## Question

Exhaust air carries water droplets at 2 m/s across demister wires with a diameter of 0.25 mm. Treat each droplet as a point with Stokes drag and the air as a potential flow past a single wire. Why can no droplet reach the wire unless $\tau U/a$ exceeds $1/8$, where $\tau$ is the droplet's relaxation time and $a$ the wire radius? Why should the onset of underdamped motion at the stagnation point decide this, even for droplets that start off the axis? And which droplet diameter does it correspond to here?

## Answer

The front stagnation point decides because no other approach to the wire is easier. The radial gas speed towards the wire is largest on the upstream axis, and any sideways motion of the droplet adds an outward centrifugal term. A bound for the axis therefore covers every trajectory. The proof has two halves: no droplet arrives for $\tau U/a\le 1/8$, and some droplets do arrive for $\tau U/a>1/8$.

### Premises and conventions

- The wire is an infinitely long cylinder of radius $a$, perpendicular to a uniform stream of speed $U$.
- The gas flow is steady, incompressible, irrotational and without circulation. The droplets do not disturb it.
- A droplet of diameter $d$ and density $\rho$ feels Stokes drag alone, in gas of viscosity $\mu$.
- Contact means that the droplet's centre reaches the wire surface (point particle).
- Each droplet is released outside the wire with the local gas velocity.

Newton's law for the droplet velocity $\mathbf V$ in the gas velocity $\mathbf u$ is

$$\frac{\pi\rho d^3}{6}\,\frac{d\mathbf V}{dt}=3\pi\mu d\,(\mathbf u-\mathbf V)
\quad\Longrightarrow\quad
\tau\frac{d\mathbf V}{dt}=\mathbf u-\mathbf V,\qquad \tau=\frac{\rho d^2}{18\mu}.$$

The Stokes number is defined with the wire **radius**:

$$S=\frac{\tau U}{a}.$$

### Step 1: the gas velocity

Let $r$ be the distance from the wire axis and $\varphi$ the angle from the upstream direction. The potential

$$\Phi=-U\left(r+\frac{a^2}{r}\right)\cos\varphi$$

satisfies Laplace's equation and gives the uniform stream at large $r$. Its radial velocity is

$$u_r=\frac{\partial\Phi}{\partial r}=-U\left(1-\frac{a^2}{r^2}\right)\cos\varphi ,$$

which vanishes at $r=a$, as an impermeable wire requires.

From here on, lengths are in units of $a$, velocities in units of $U$ and times in units of $a/U$. Define the distance from the surface, the droplet's inward speed, and the inward gas speed on the upstream axis:

$$y=r-1,\qquad v=-\dot r=-\dot y,\qquad w(y)=1-\frac{1}{(1+y)^2}.$$

### Step 2: the stagnation point

On the upstream axis the equation of motion is $S\dot v=w(y)-v$. Near the surface $w\approx 2y$, because $w(0)=0$ and $w'(0)=2$. With $v=-\dot y$, the linearised equation is

$$S\ddot y+\dot y+2y=0 .$$

Trial solutions $e^{\lambda t}$ give

$$\lambda=\frac{-1\pm\sqrt{1-8S}}{2S}.$$

The roots are real for $S\le 1/8$ and complex for $S>1/8$. In the second case the linear motion oscillates about $y=0$, so it must cross the surface. This identifies the candidate threshold. The next two steps prove it for the full flow.

The distance from the surface, $y/y_0$, is plotted against time for the linearised equation, with release at the linearised gas speed $v_0=2y_0$ and $S$ fixed at 0.0494, 1/8 and 0.444. The first two curves approach the surface without crossing it, while the third passes through $y=0$. Its continuation below zero belongs only to the linear equation, since a real droplet has already hit the wire.

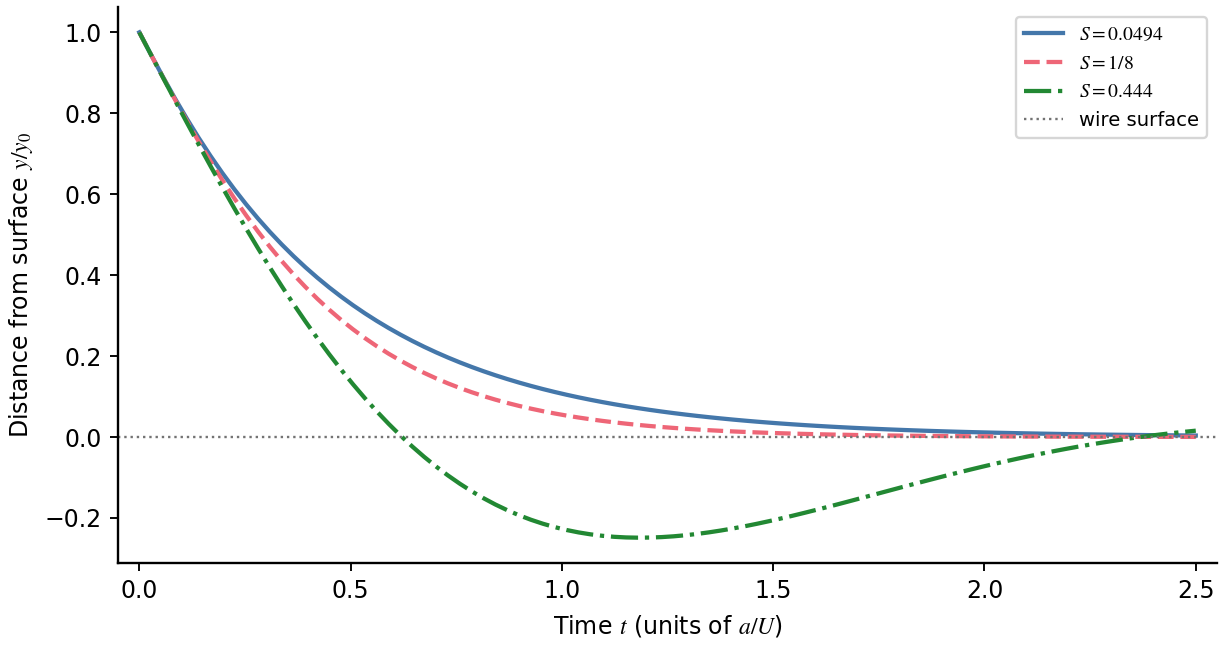

### Step 3: no droplet arrives if $S\le 1/8$

Take any trajectory, on or off the axis. The radial acceleration in polar coordinates is $\ddot r-r\dot\varphi^2$, so

$$\dot v=-r\dot\varphi^2+\frac{w(y)\cos\varphi-v}{S}\le\frac{w(y)-v}{S}.$$

The inequality holds because $r\dot\varphi^2\ge0$, $w\ge0$ and $\cos\varphi\le1$. The gas speed also has a linear bound,

$$2y-w(y)=\frac{y^2(2y+3)}{(1+y)^2}\ge0 ,$$

and therefore

$$\dot v\le\frac{2y-v}{S}.$$

Since $S\le1/8$, the equation $Sk^2-k+2=0$ has a real root

$$k=\frac{1-\sqrt{1-8S}}{2S}=\frac{4}{1+\sqrt{1-8S}},\qquad 2<k\le4 .$$

Now follow the quantity $g=v-ky$. Using $\dot y=-v$ and then $k-Sk^2=2$,

$$\dot g=\dot v+kv\le\frac{2y-v}{S}+kv=-\left(\frac1S-k\right)g .$$

Multiplying by the positive factor $e^{(1/S-k)t}$ gives

$$\frac{d}{dt}\left[g\,e^{(1/S-k)t}\right]\le0 .$$

So if $g\le0$ at release, $g\le0$ at all later times. At release the droplet has the gas velocity, hence

$$v_0=w(y_0)\cos\varphi_0\le 2y_0\le ky_0 ,$$

which is $g\le0$. It follows that $v\le ky$ throughout, or $\dot y\ge-ky$. Integration yields

$$y(t)\ge y_0\,e^{-kt}>0 .$$

The droplet reaches the wire at no finite time. This includes the borderline case $S=1/8$.

### Step 4: droplets do arrive if $S>1/8$

Release a droplet on the upstream axis at $y_0>0$ with $v_0=w(y_0)$. By symmetry it stays on the axis. The solution of $S\dot v+v=w$ is

$$v(t)=v_0e^{-t/S}+\frac1S\int_0^t e^{-(t-t')/S}\,w\big(y(t')\big)\,dt' .$$

As long as $y>0$, both terms are positive, so $v>0$ and $y$ decreases.

Suppose, for contradiction, that $y$ stays positive for ever. Then $y$ tends to a limit $y_*\ge0$, and the formula for $v$ gives $v\to w(y_*)$. If $y_*$ were positive, $v$ would approach a positive constant and $y$ would become negative. Hence $y_*=0$.

Consider the ratio $q=v/y$, which is finite as long as $y>0$. Its derivative is

$$\dot q=\frac{\dot v}{y}+q^2=\left(q-\frac1{2S}\right)^2+\frac1S\left(\frac{w}{y}-\frac1{4S}\right).$$

As $y\to0$, $w/y\to2$, and the last term tends to

$$\frac1S\left(2-\frac1{4S}\right),$$

which is positive precisely when $S>1/8$. Let $c^2$ be half of this limit. From some time onwards, $p=q-1/(2S)$ obeys

$$\dot p\ge p^2+c^2\quad\Longrightarrow\quad\frac{d}{dt}\arctan\frac pc\ge c .$$

Within a time $\pi/c$ the arctangent would have to rise by at least $\pi$. Its values lie strictly between $-\pi/2$ and $\pi/2$, so this is impossible. The supposition is false, and the droplet reaches $y=0$ in a finite time.

The formula for $v$ shows that the inward speed is still positive at contact. The trajectory thus crosses the surface at a nonzero speed, and by continuous dependence on the starting data, droplets released sufficiently close to the axis hit the wire too.

### Result

Under the stated premises, impaction is possible if and only if

$$\boxed{\;S=\frac{\tau U}{a}>\frac18\;}$$

For $S\le1/8$ no droplet reaches the wire. For $S>1/8$ those on the upstream axis and in a band around it do. If the wire diameter $2a$ replaces $a$ in the definition, the same threshold reads $\tau U/(2a)>1/16$.

### The demister wire

Insert $\tau=\rho d^2/(18\mu)$ into $\tau U/a=1/8$ and solve for the diameter:

$$d_c=\sqrt{\frac{9\mu a}{4\rho U}} .$$

The air speed is 2 m/s and the wire radius is 0.125 mm. For the model, take an assumed droplet density of 1000 kg/m³ and an assumed gas viscosity of 1.8 × 10⁻⁵ kg/(m s). The critical relaxation time is

$\tau_c=a/(8U)=$ 7.81 × 10⁻⁶ s,

and the critical droplet diameter is

$d_c=$ **1.59 µm**.

Two droplet sizes, one on each side of the threshold, show the criterion at work:

| Droplet diameter (µm) | $S=\tau U/a$ | Can it reach the wire? |
|---|---|---|
| 1 | 0.0494 | no, from any starting point |
| 3 | 0.444 | yes, on and near the upstream axis |

Because $\tau\propto d^2$, every model droplet larger than $d_c$ lies above the threshold, and every smaller one lies below it.